APPENDIX A. STATISTICAL ERROR OF EDGE ROUGHNESS FROM FINITE EDGE LENGTH

A.1 Premises and conventions

A resist edge runs along y. Its deviation from the known mean edge position is x(y), so the average of x(y) over the ensemble of edges is zero. The deviation is a stationary Gaussian process with covariance

E[x(y) x(y′)] = σ² exp(−|y − y′|/ξ).   (A1)

Here E[…] is the ensemble average, σ is the standard deviation of one edge, and ξ is the correlation length. There are M edges of length L, statistically independent of each other. A scanning electron microscope (SEM) reads each edge on n scan lines with pitch Δ, so L = nΔ and the total number of readings is N = Mn. The readings x_mj, with edge index m = 1…M and scan-line index j = 1…n, are taken to be free of image noise.

The roughness is estimated by the root mean square s of all readings:

s² = (1/N) Σ_m Σ_j x_mj².   (A2)

Since the mean edge position is known, no mean is fitted and the divisor is N. The quantity sought is the relative standard error r of s, defined to first order in the fluctuation of s². If roughness is quoted as 3σ, the factor 3 multiplies both the estimate and its error, and r is unchanged.

The setting is a set of M = 10 electron-beam resist edges with L = 500 nm and ξ = 6 nm. The scan-line pitch is assumed to be Δ = 1 nm, and σ is assumed to be 1.5 nm where an error in nanometres is wanted. The numbers below therefore belong to this model of the edges.

A.2 A WRONG derivation

The argument in this section is wrong and so is its answer. Its lines are labelled W1 to W4.

W1. By (A1), every reading has E[x_mj²] = σ². Averaging (A2) gives E[s²] = σ².

W2. A Gaussian variable of zero mean has E[x⁴] = 3σ⁴. The variance of one squared reading is therefore 3σ⁴ − σ⁴ = 2σ⁴.

W3. The N scan lines are N independent samples, so the variance of their average is the variance of one squared reading divided by N:

Var(s²) = 2σ⁴/N.   (WRONG)

W4. A small relative change of s² is twice the relative change of s. Hence r is half of √(2/N), and with N = ML/Δ

r_wrong = 1/√(2N) = √[Δ/(2ML)].   (WRONG)

In the setting there are n = 500 scan lines per edge and N = 5000 readings in all. The wrong answer is r_wrong = 1 %, or 0.0150 nm on the assumed σ.

A.3 The symptom

The wrong result contains the pitch Δ and lacks the correlation length ξ. If the same edges are read with ever finer pitch, r_wrong tends to zero, although no new length of edge has been measured.

Two neighbouring scan lines suffice to show that W3 fails at fine pitch. Let their readings be x₁ and x₂. From (A1),

E[(x₁ − x₂)²] = 2σ²[1 − exp(−Δ/ξ)].   (A3)

The right-hand side tends to zero with Δ, so the second reading becomes a copy of the first. The average (x₁² + x₂²)/2 then becomes x₁², whose variance is 2σ⁴ by W2. Line W3 with N = 2 gives σ⁴ at any pitch, which is half of the value required in this limit. Reading one point of the edge twice has been counted as two measurements.

The same symptom can be sought in the readings at the pitch of the setting. By (A1), the correlation coefficient of neighbouring scan lines is exp(−Δ/ξ) = 0.846. By (A3), the root-mean-square difference between neighbours is 0.554 σ. Independent readings would have a correlation coefficient of zero and a root-mean-square difference of √2 σ = 1.41 σ.

A.4 The faulty line

The faulty line is W3. The variance of an average is the sum of the covariances of all pairs of terms, divided by the square of their number. Division of a single variance by N follows when the covariances of different terms vanish. Here they do not vanish for two scan lines on the same edge.

The other steps can be kept. W1 uses the linearity of the average, which requires no independence. W2 concerns a single reading. The factor one half in W4 comes from the square root that leads from s² to s, and it applies to whatever variance s² has. The repair therefore consists of a new value for Var(s²).

A.5 The mended derivation

Step 1: covariance of two squared readings. Let a and b be jointly Gaussian with zero mean. Isserlis' theorem writes the average of a product of four such variables as the sum over its three pairings. For a²b² this gives

E[a² b²] = E[a²] E[b²] + 2(E[ab])².   (A4)

Subtracting E[a²]E[b²] leaves the covariance of the squares, 2(E[ab])². For scan lines j and k on one edge, (A1) turns this into

Cov(x_j², x_k²) = 2σ⁴ q^|j−k|,  q = exp(−2Δ/ξ).   (A5)

The squares thus lose their correlation over the length ξ/2, half the correlation length of the edge itself. For j = k, (A5) returns the 2σ⁴ of W2.

Step 2: sum over the scan lines of one edge. Define S as the sum of q^|j−k| over all j and k from 1 to n. There are n pairs with j = k and 2(n − d) ordered pairs at separation d ≥ 1, so

S = n + 2 Σ_{d=1}^{n−1} (n − d) q^d.   (A6)

The weighted sum can be arranged as a sum of geometric series, because q^d occurs once in each series that ends at p = d, d + 1, …, n − 1:

Σ_{d=1}^{n−1} (n − d) q^d = Σ_{p=1}^{n−1} (q + q² + … + q^p)
= [q/(1 − q)] Σ_{p=1}^{n−1} (1 − q^p)
= nq/(1 − q) − q(1 − q^n)/(1 − q)².

Insertion into (A6) gives

S = n(1 + q)/(1 − q) − 2q(1 − q^n)/(1 − q)².   (A7)

Step 3: average over edges. The average of the squares on one edge has variance 2σ⁴S/n². The M edges are independent, so here division by M is justified:

Var(s²) = 2σ⁴ S/(M n²).   (A8)

The two scan lines of Section A.3 provide a check. For M = 1 and n = 2, (A6) gives S = 2 + 2q, and (A8) gives σ⁴(1 + q). This tends to 2σ⁴ as Δ → 0, as required for two copies of one reading, and to σ⁴ as Δ/ξ → ∞, as required for two independent readings.

Step 4: from s² to s. Write s² = σ²(1 + ε). Then E[ε] = 0, and E[ε²] = Var(s²)/σ⁴. With w = s/σ − 1 = √(1 + ε) − 1, squaring 1 + w gives ε = 2w + w², or

w = ε/2 − w²/2.   (A9)

To first order w = ε/2, and the relative standard error is r = ½√E[ε²]. With (A8),

r = √[S/(2M n²)].   (A10)

The second-order term in (A9) shifts the average of s. Since |w| = |ε|/(1 + s/σ) ≤ |ε|, the average of w²/2 is at most E[ε²]/2 = 2r². The estimate s is therefore low on average, by a fraction no larger than 2r², which is 0.12 % in the setting.

Step 5: fine pitch. Let Δ → 0 at fixed L. The double sum S/n² becomes a double integral over the edge:

S/n² → (1/L²) ∫₀^L ∫₀^L exp(−2|y − y′|/ξ) dy dy′.

The integrand is symmetric in y and y′, so the integral is twice its part with y′ < y. The inner integral over y′ from 0 to y is (ξ/2)[1 − exp(−2y/ξ)]. Integration over y and multiplication by 2 give ξL − (ξ²/2)[1 − exp(−2L/ξ)]. Hence

r² → [ξ/(2ML)] B,  B = 1 − (ξ/2L)[1 − exp(−2L/ξ)].   (A11)

This limit is positive for any finite L, and the symptom is gone: finer scanning of the same edges no longer drives the error of s to zero.

Step 6: long edges. The factor B lies between 1 − ξ/(2L) and 1, and it tends to 1 for L ≫ ξ. The result is

r ≈ √[ξ/(2ML)],  for Δ ≪ ξ ≪ L.   (A12)

Comparison with W4 shows what the repair has done: the correlation length ξ has taken the place of the pitch Δ. Written as r = 1/√(2N_eff), (A12) corresponds to

N_eff = ML/ξ   (A13)

independent readings, one for each length ξ of measured edge. The length that enters is the integral of exp(−2|u|/ξ) over all separations u, which equals ξ. Had the correlation of x been used in place of that of x², the integral of exp(−|u|/ξ) would have given 2ξ, and r would have come out too large by a factor √2.

The premises of (A12) are a Gaussian edge with known mean, the exponential covariance (A1), independent edges, noise-free readings and the estimator (A2), together with the two inequalities stated in (A12).

A.6 When scan lines may be counted

Equation (A7) also shows under what condition W3 would have been right. For long edges at fixed pitch, the second term of (A7) stays bounded while the first grows in proportion to n. Since (1 + q)/(1 − q) = coth(Δ/ξ), (A10) becomes

r ≈ √[coth(Δ/ξ)/(2N)],  for L ≫ ξ and L ≫ Δ.   (A14)

For Δ ≫ ξ the hyperbolic cotangent tends to 1, and (A14) reduces to 1/√(2N). Scan lines count as independent samples in this limit. For Δ ≪ ξ it tends to ξ/Δ, and (A14) reduces to (A12). At the pitch of the setting, coth(Δ/ξ) = 6.06, so about this number of scan lines is needed for the weight of one independent reading.

At what pitch may scan lines be counted as independent samples? The mended error (A10) and the wrong error of W4 are plotted against Δ for M = 10 edges of L = 500 nm with ξ = 6 nm. The two curves merge at pitches well above ξ, whereas well below ξ the wrong one keeps falling and the mended one levels off at the zero-pitch limit (A11).

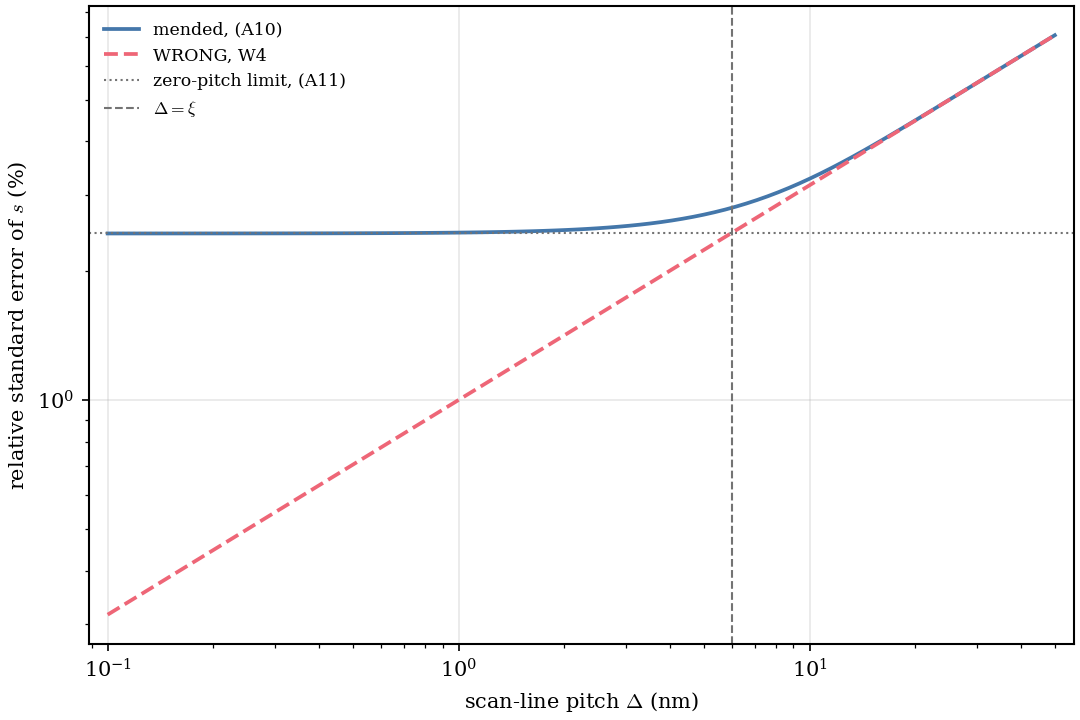

A.7 Size of the error in the setting

For the 10 edges of 500 nm with ξ = 6 nm and the assumed pitch of 1 nm, the results are:

Wrong result, W4:   r_wrong = 1 %
Mended result, sum over scan lines, (A10):   r = 2.45 %
Mended result, zero pitch, (A11):   r = 2.44 %
Mended result, long edges, (A12):   r = 2.45 %

The three mended values agree within one per cent of their size. On the assumed σ of 1.5 nm, the standard error is 0.0368 nm by (A10), against the wrongly claimed 0.0150 nm.

The slip thus makes the standard error too small by a factor of 2.45. In the limits of (A12) this factor is √(ξ/Δ) = 2.45. The variance of s is too small by the square of the factor, 6.02 with (A10). The 5000 scan lines carry the weight of N_eff = 833 independent readings by (A13).

A change of pitch on the same edges separates the two results. The pitches in the table are assumed, and the mended column is computed from (A7) and (A10).

Δ (nm)  |  N  |  WRONG r (%)  |  mended r (%)
4  |  1250  |  2  |  2.61
2  |  2500  |  1.41  |  2.49
1  |  5000  |  1  |  2.45
0.5  |  10000  |  0.707  |  2.44

Each halving of the pitch divides the wrong error by √2. The mended error falls by less than a tenth from the first row all the way to the zero-pitch limit of (A11). Additional scan lines therefore do little for the precision of s here, whereas additional edge length reduces r as 1/√(ML).

This difference fixes the amount of edge that has to be measured. Solving (A12) for the number of edges gives

M_needed = ξ/(2L r²).   (A15)

To attain the error of 1 % that the wrong derivation claims for 10 edges, (A15) requires 60 edges of the same length. The ratio of the two numbers is ξ/Δ.

The slip can also reverse a judgement about two resists. Suppose that each is measured on its own independent set of 10 edges in the setting above, and that the two estimates differ by 4 % of σ. If both resists have the same σ and ξ, the difference of the two estimates has the relative standard error √2 r, because the variances of independent estimates add. With r_wrong, the observed difference amounts to 2.83 standard errors. With the mended r from (A10), it amounts to 1.15. Under a criterion of two standard errors, the wrong derivation declares the resists different, while the mended one finds the difference compatible with equal roughness.